Exact Green's function of the one-electron Hubbard dimer

1. Model and state

I describe a symmetric double quantum dot by one spatial orbital per dot, with two spin directions per orbital. The model contains a tunnel amplitude t > 0 between the dots and a repulsion U > 0 between two electrons on the same dot. Detuning, magnetic field, interdot repulsion, further orbitals and further valley states are left out of the model. The common level of the two dots is my zero of energy. With cⱼσ the annihilator of spin σ on dot j, and nⱼσ = cⱼσ†cⱼσ, the Hamiltonian is

H = −t Σσ (c₁σ†c₂σ + c₂σ†c₁σ) + U (n₁↑n₁↓ + n₂↑n₂↓).

I define the bonding and antibonding annihilators

bσ = (c₁σ + c₂σ)/√2,   aσ = (c₁σ − c₂σ)/√2.

This is an orthogonal change of basis, so bσ and aσ obey the same anticommutation rules as the site operators. Inserting c₁σ = (bσ + aσ)/√2 and c₂σ = (bσ − aσ)/√2 into the tunnel term gives

c₁σ†c₂σ + c₂σ†c₁σ = bσ†bσ − aσ†aσ.

A single electron has no partner to repel. Its energies are therefore −t in the bonding orbital and +t in the antibonding orbital. The lowest one-electron level is a spin doublet, and I choose its spin-up member:

|Ψ⟩ = b↑†|0⟩,   E = −t.

All expectation values below are taken in this pure state, at zero temperature.

2. Definition and spectral form

I set ħ = 1, so that ω is an energy, and I write s for time because t is the tunnel amplitude. For an orbital annihilator d (bσ or aσ) the time-ordered Green's function is

G(s) = −i⟨Ψ|d(s)d†(0)|Ψ⟩ for s > 0,
G(s) = +i⟨Ψ|d†(0)d(s)|Ψ⟩ for s < 0,

with d(s) = exp(iHs) d exp(−iHs) and G(ω) = ∫ds exp(iωs) G(s). A factor exp(−η|s|) with η → 0⁺ makes the integral converge.

For s > 0 I insert the two-electron eigenstates |n⟩ between d(s) and d†. Each contributes |⟨n|d†|Ψ⟩|² exp[−i(Eₙ − E)s]. Its time integral is

−i ∫₀^∞ ds exp[i(ω − Eₙ + E + iη)s] = 1/(ω − (Eₙ − E) + iη).

For s < 0 I insert the states |m⟩ with one electron fewer. Each contributes |⟨m|d|Ψ⟩|² exp[i(Eₘ − E)s], and

+i ∫₋∞^0 ds exp[i(ω + Eₘ − E − iη)s] = 1/(ω − (E − Eₘ) − iη).

The sum of both parts is the Lehmann form:

G(ω) = Σₙ |⟨n|d†|Ψ⟩|²/(ω − (Eₙ − E) + iη) + Σₘ |⟨m|d|Ψ⟩|²/(ω − (E − Eₘ) − iη).

The first sum holds the addition poles and the second the removal poles.

The two orbital channels do not mix. Exchanging the two dots leaves H and |Ψ⟩ unchanged, leaves bσ unchanged and reverses the sign of aσ. A Green's function with one b and one a operator thus equals its own negative and vanishes. It suffices to find one function per orbital and spin. The site functions then follow from c₁σ = (bσ + aσ)/√2 and c₂σ = (bσ − aσ)/√2:

G₁₁ = G₂₂ = (G_b + G_a)/2,   G₁₂ = G₂₁ = (G_b − G_a)/2.

3. Spin-up channel

Removal. The operator b↑ turns |Ψ⟩ into the vacuum, whose energy is 0. The weight is 1 and the pole lies at E − 0 = −t. The operator a↑ annihilates |Ψ⟩.

Addition. The operator b↑† gives zero by the Pauli principle, since the bonding spin-up orbital is full. The operator a↑† gives the state a↑†b↑†|0⟩. It contains no spin-down electron, so the U term acts on it as zero, and its energy is t − t = 0. The weight is 1 and the pole lies at 0 − E = +t. Hence

G_b↑(ω) = 1/(ω + t − iη),
G_a↑(ω) = 1/(ω − t + iη).

Neither function contains U. The spin-up Green's function is the non-interacting one, with a removal pole at −t and an addition pole at +t.

4. Two electrons of opposite spin

Adding a spin-down electron to |Ψ⟩ leads to the space spanned by |jk⟩ = cⱼ↑†cₖ↓†|0⟩, where j is the dot of the spin-up electron and k that of the spin-down electron. Each tunnel term moves one electron and keeps the order of the operators, so no extra sign appears:

H|12⟩ = −t(|11⟩ + |22⟩),
H|21⟩ = −t(|11⟩ + |22⟩),
H|11⟩ = U|11⟩ − t(|12⟩ + |21⟩),
H|22⟩ = U|22⟩ − t(|12⟩ + |21⟩).

I form the normalised combinations

|S⟩ = (|12⟩ + |21⟩)/√2,   |D₊⟩ = (|11⟩ + |22⟩)/√2,
|T⟩ = (|12⟩ − |21⟩)/√2,   |D₋⟩ = (|11⟩ − |22⟩)/√2.

With this operator order |S⟩ is the covalent spin singlet and |T⟩ is the triplet member with zero spin projection. The four equations above become

H|S⟩ = −2t|D₊⟩,
H|D₊⟩ = U|D₊⟩ − 2t|S⟩,
H|T⟩ = 0,
H|D₋⟩ = U|D₋⟩.

So |T⟩ and |D₋⟩ are eigenstates with energies 0 and U. In the space of |S⟩ and |D₊⟩ the eigenvalue condition is z(z − U) − 4t² = 0, with the solutions

E₋ = (U − c)/2,   E₊ = (U + c)/2,   c = √(U² + 16t²).

It is convenient to name J = −E₋ = (c − U)/2. Since c² − U² = 16t², this is also

J = 8t²/(c + U) > 0.

J is the energy by which the lowest singlet lies below the triplet. In terms of J the upper singlet energy is E₊ = U + J.

5. Spin-down channel

There is no spin-down electron in |Ψ⟩, so b↓ and a↓ annihilate it. The removal sum is empty and every spin-down pole is an addition pole. I can therefore use the single variable w = ω + iη. An eigenstate of energy Eₙ gives a pole at w = Eₙ − E = Eₙ + t. Equivalently, each function is a diagonal element of the resolvent (z − H)⁻¹ at z = w − t.

Bonding orbital. Up to a sign, which drops out of the squared amplitude, b↓†|Ψ⟩ is

b↑†b↓†|0⟩ = (|11⟩ + |12⟩ + |21⟩ + |22⟩)/2 = (|S⟩ + |D₊⟩)/√2.

In the basis (|S⟩, |D₊⟩) the matrix z − H has the rows (z, 2t) and (2t, z − U). Its inverse has the rows (z − U, −2t) and (−2t, z), divided by the determinant z(z − U) − 4t². Taking the expectation value in (1, 1)/√2 gives

G_b↓ = (z − U/2 − 2t)/[z(z − U) − 4t²] = (z − U/2 − 2t)/[(z − E₋)(z − E₊)].

The residue at each root is the weight of that pole. With E₋ − U/2 = −c/2 and E₊ − U/2 = +c/2 I find

at E₋: (−c/2 − 2t)/(−c) = (1 + 4t/c)/2,
at E₊: (c/2 − 2t)/c = (1 − 4t/c)/2.

Both are positive, because c > 4t for U > 0, and they add up to 1. Therefore

G_b↓ = ½(1 + 4t/c)/(w − t − (U − c)/2) + ½(1 − 4t/c)/(w − t − (U + c)/2).

Antibonding orbital. Again up to a sign, a↓†|Ψ⟩ is

b↑†a↓†|0⟩ = (|11⟩ − |12⟩ + |21⟩ − |22⟩)/2 = (|D₋⟩ − |T⟩)/√2.

This is an equal mixture of two eigenstates with energies U and 0. Each has weight 1/2, so

G_a↓ = ½/(w − t) + ½/(w − t − U).

Together with section 3 this is the complete Green's function of the state |Ψ⟩. In ascending order within each pair, the spin-down poles lie at t − J and t, and at U + t and U + t + J. The outer pole of each pair belongs to the bonding orbital and the inner one to the antibonding orbital.

The gap follows as well. From (U + 4t)² = c² + 8Ut > c² I get c < U + 4t and thus J < 2t. The lowest addition pole t − J then lies above the removal pole −t, and the distance between them is 2t − J. For a chemical potential between these two poles, the one-electron state is stable against the loss and against the gain of one electron.

6. Centre and spread of the spin-down weight

I now compare with a mean-field treatment. It replaces the repulsion felt by the spin-down electron by U⟨nⱼ↑⟩. In |Ψ⟩ the spin-up electron is on either dot with probability 1/2, so the shift is U/2. The spin-up electron feels no shift, since ⟨nⱼ↓⟩ = 0, and |Ψ⟩ remains the self-consistent state. Mean field thus gives one spin-down pole per orbital, at U/2 − t (bonding) and U/2 + t (antibonding), each with weight 1.

The weighted mean of the two bonding poles is

t + U/2 + (c/2)[(1 − 4t/c)/2 − (1 + 4t/c)/2] = t + U/2 − 2t = U/2 − t.

The weighted mean of the antibonding poles is t + U/2. In both channels the mean-field pole is the centre of gravity of the exact spectrum.

For two poles a distance Δ apart with weights p and 1 − p, the variance is p(1 − p)Δ². The bonding channel has Δ = c and

p(1 − p)c² = (1 − 16t²/c²)c²/4 = (c² − 16t²)/4 = U²/4.

The antibonding channel has Δ = U and p = 1/2, which also gives U²/4. The spectrum in each channel therefore has the standard deviation U/2, whatever the value of t, while the single mean-field pole has none.

7. Self-energy

The non-interacting spin-down functions for the same state are 1/(w + t) and 1/(w − t). I define the self-energy Σ by the Dyson equation, 1/G = 1/G⁰ − Σ. In the bonding channel I rewrite the determinant as

z(z − U) − 4t² = (z − U/2 − 2t)(z − U/2 + 2t) − U²/4.

Dividing by the numerator z − U/2 − 2t and setting z = w − t gives

1/G_b↓ = w + t − U/2 − (U²/4)/(w − 3t − U/2).

In the antibonding channel the two fractions combine to

G_a↓ = (w − t − U/2)/[(w − t − U/2)² − U²/4].

Its inverse is w − t − U/2 − (U²/4)/(w − t − U/2). The self-energies are then

Σ_b↓ = U/2 + (U²/4)/(w − 3t − U/2),
Σ_a↓ = U/2 + (U²/4)/(w − t − U/2),

and Σ_b↑ = Σ_a↑ = 0. The constant U/2 is the mean-field shift. The energy-dependent term splits the single mean-field pole into two. In the antibonding channel this term diverges at w = U/2 + t, which is the position of the mean-field pole, so the exact G_a↓ vanishes there.

8. Limit of weak tunnelling

I keep |Ψ⟩ as the bonding state and let t → 0⁺ at fixed U. The order matters, because at t = 0 the bonding and antibonding one-electron levels coincide and the energy no longer selects |Ψ⟩. In the limit c → U and J → 0, and the bonding weights both tend to 1/2. The four spin-down poles merge in pairs:

t − J and t → 0,   U + t and U + t + J → U.

Both orbital functions approach the same expression, so the site functions become

G₁₁↓ → ½[1/w + 1/(w − U)],   G₁₂↓ → 0.

The state explains the two halves. A spin-down electron put on dot 1 produces, up to a sign, (|11⟩ + |21⟩)/√2. At t = 0 these components have energies U and 0. The added electron meets the spin-up electron with probability 1/2 and pays U, or finds the dot empty and pays nothing.

The mean-field poles U/2 ∓ t merge instead at U/2. There the limiting G₁₁↓ equals ½(2/U − 2/U) = 0. Mean field places its whole spin-down weight at an energy where the exact function has a zero.

9. Illustration: a singly occupied Si/SiGe double quantum dot

I apply the result to a model Si/SiGe double dot that holds one spin-up electron. I take an assumed tunnel amplitude t = 0.1 meV and an assumed on-site repulsion U = 2 meV. The numbers below are those of this model. Energies count from the common dot level.

The root is c = 2.0396 meV, and the singlet lies below the triplet by J = 0.0198 meV. The poles are:

Spin up, bonding, removal: -0.1000 meV, weight 1
Spin up, antibonding, addition: 0.1000 meV, weight 1
Spin down, bonding, addition: 0.0802 meV, weight 0.598
Spin down, antibonding, addition: 0.1000 meV, weight 1/2
Spin down, antibonding, addition: 2.1000 meV, weight 1/2
Spin down, bonding, addition: 2.1198 meV, weight 0.402

The gap between removal and lowest addition is 2t − J = 0.1802 meV.

The weighted mean of the two bonding spin-down poles is 0.9000 meV, equal to the mean-field value U/2 − t. The antibonding mean-field pole lies at 1.1000 meV. Both mean-field poles fall between the lower and the upper pair, where the exact spin-down function has no pole.

How do the exact spin-down poles part from the mean-field ones as the repulsion grows? The plot shows both sets against U at fixed t = 0.1 meV. The exact poles draw together into a lower pair near t and an upper pair that rises with U, while the mean-field poles rise half as steeply as U + t and both lie between the pairs once U exceeds 4t.

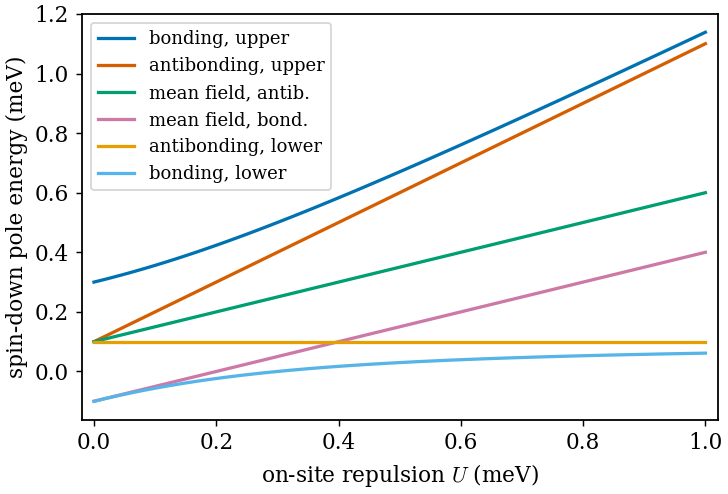

On a single dot, G₁₁↓ carries the weight ½[½(1 + 4t/c) + ½] = ½ + t/c = 0.549 in the lower pair and 0.451 in the upper pair. A second electron of opposite spin thus enters this model dot through two groups of levels, one near the empty-dot energy 0 and one near the double-occupation energy U.